How fast does the binding energy of a neutral atom grow with its number of electrons $N$? Write $-E\propto N^p$ and look for $p$. Start with a fictitious atom without the exclusion principle, in which every electron sits in the same 1s-like orbital. Without repulsion each contributes $-N^2/2$ hartree, so the total depth is $N^3/2$. Panel (a) divides all energies by this depth, which turns a power $p$ into a straight line of slope $p-3$.

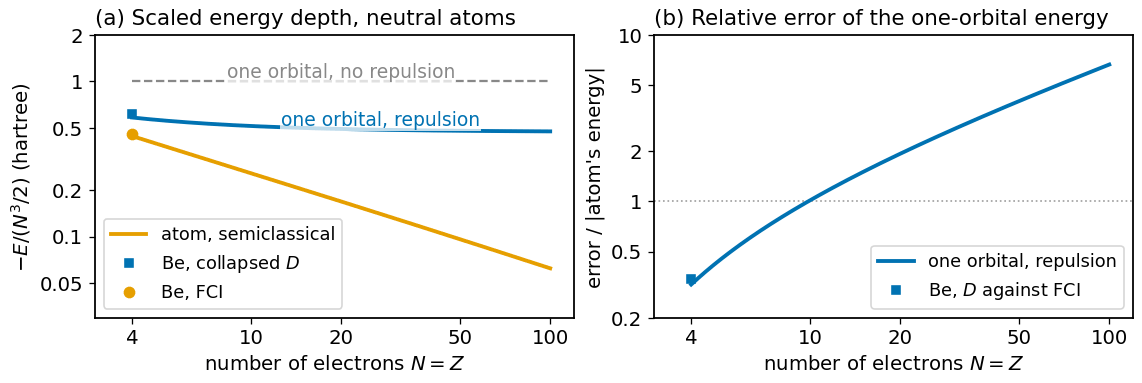

**Grey to blue: repulsion.** The blue curve adds repulsion and lets the shared orbital adjust its size. It lies lower than the grey line but levels off, so the power stays close to 3. The reason is that $N^2/2$ pairs repel, each with an energy proportional to $N$ in an orbital of size $1/N$. Repulsion thus scales like the attraction and takes a nearly fixed share.

**Blue to orange: exclusion.** The orange line is a non-relativistic semiclassical formula for real shell filling. At its ends I read $0.45\pm0.02$ for $N=4$ and $0.062\pm0.003$ for $N=100$. Hence

$$
3-p=\frac{\ln(0.45/0.062)}{\ln(100/4)}=\frac{1.98}{3.22}=0.62 .
$$

The reading errors are about 4% and 5%. In the worst case they add, and shift the slope by $0.09/3.22\approx0.03$:

$$
p=2.38\pm0.03 .
$$

Counting shells explains most of this number. In a hydrogen-like atom, shell $n$ holds $2n^2$ electrons of energy $-Z^2/(2n^2)$, so each full shell contributes $-Z^2$, whatever its $n$. The number of shells grows as $N^{1/3}$, and with $Z=N$ the depth grows as $N^{7/3}$, or $p\approx2.33$. Exclusion alone sets this leading power; repulsion again changes the prefactor. The small excess in the reading comes mainly from a correction for the innermost electrons, which reduces the depth by $N^2/2$. Its share shrinks as $N$ grows, so the total climbs slightly faster than $N^{7/3}$.

**Panel (b): a check.** Where the curve meets the dotted line, the one-orbital energy is twice as deep as the atom's. At $N=100$ the error is about 6.6, so the ratio is 7.6, larger by a factor of 3.8. Read $N_\times$ at the crossing and form $\ln 3.8/\ln(100/N_\times)$. This is the difference between the blue and orange powers. Subtract it from 3, less a few hundredths for the slight fall of the blue curve, and you should land within the range found above.

**The markers: beryllium.** The orange circle is a full four-electron calculation in a finite basis, and it supports the semiclassical line at its weakest end. The blue square is the lowest energy found when the electron pairs are described by a matrix that is antisymmetric, positive and correctly normalised, but need not come from any four-electron state. It sits with the blue curve: those pair conditions do not enforce exclusion for single electrons.